# Can two surface speeds give me the thickness of a hidden wall layer?

**Question**

I work with an opaque liquid metal in a wide, insulated channel under a vertical magnetic field. I can measure the surface speed with the side electrodes disconnected, then with a power supply cancelling the voltage across the melt. What I need is the thickness of the slow layer at the bottom, where I can't see. Can I get it from a figure like this?

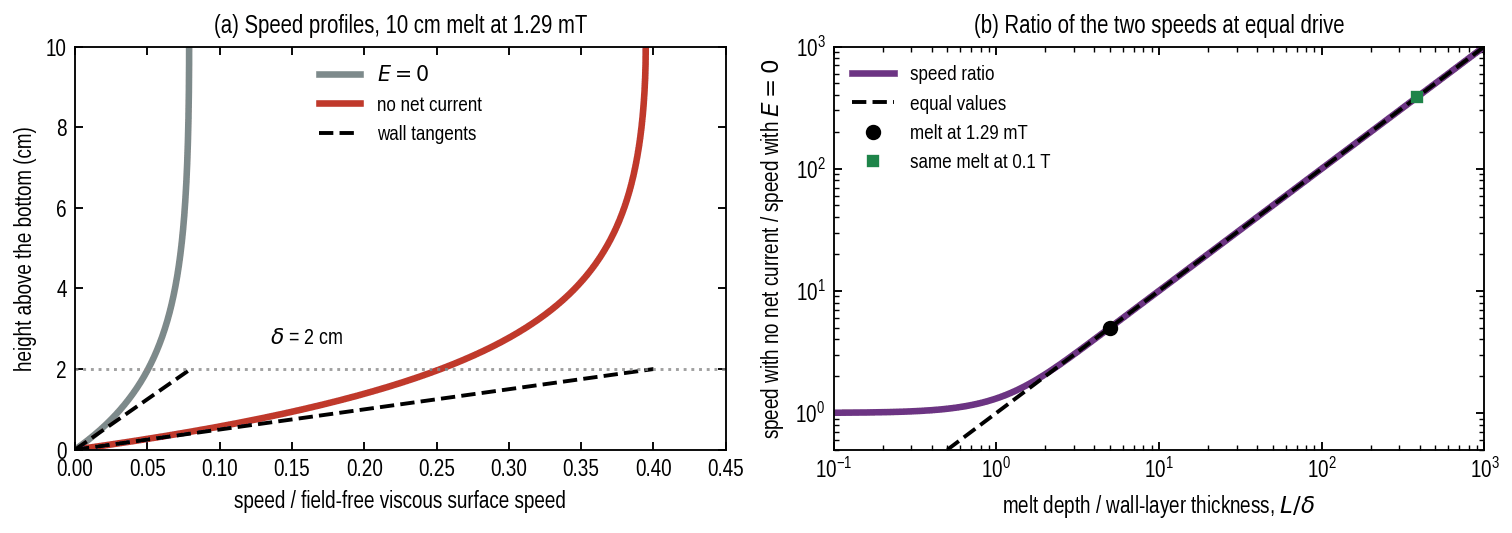

**Answer**

Yes, if the driving force is the same in both runs. Divide the two speeds, and you have counted how many layer thicknesses fit into the depth. Don't replace the supply with a plain short circuit: leads and contacts usually have more resistance than the melt, so voltage remains and the layer seems too thick.

Try it on panel (a), calculated for a silicon melt with a solid bottom and a free surface. Your disconnected run is the red curve (no net current), and your zero-voltage run is the grey one (electric field $E=0$). Read both speeds at the top edge and divide red by grey. Then divide the 10 cm depth by the result. You should land on the dotted line, which marks the layer thickness $\delta$. The dashed tangents show the same length geometrically: each leaves the bottom with its curve's slope and reaches approximately that curve's surface speed at the dotted line.

A speed ratio can give a length because of what holds the melt back:

- **Disconnected:** the currents sum to zero over the depth, so the magnetic forces do too. Friction at the bottom must balance the drive on the whole depth $L$.
- **Zero voltage:** the magnetic force balances the drive in the core. Bottom friction is left with the drive on roughly one thickness $\delta$.

The friction therefore differs by a factor of about $L/\delta$. Since the two profiles have the same shape, their surface speeds differ by the same factor.

Panel (b) tells you when this shortcut is safe. To use your own data, enter from the vertical axis with the measured ratio, go across to the purple curve and then down to $L/\delta$. Where purple lies on the dashed line, plain division is enough. Towards the lower left, purple flattens, and a small error in speed becomes a large error in thickness. Suppose you measure $1.1\pm0.1$. The upper end, 1.2, corresponds to $L/\delta\approx0.8$, while the lower end gives no minimum at all. For a 10 cm melt you could say only that $\delta$ exceeds about 12 cm.

In that case, raise the field: $L/\delta$ grows in proportion to it. The black dot is at 1.29 mT, so about 0.5 mT would bring this melt to $L/\delta\approx2$, where plain division is already good to about 4%.

One more condition matters for your decision. The model assumes steady, horizontal flow under a uniform force, gentle enough for inertia not to matter. Use it for a slow channel flow, not for vigorous thermal convection in a crucible.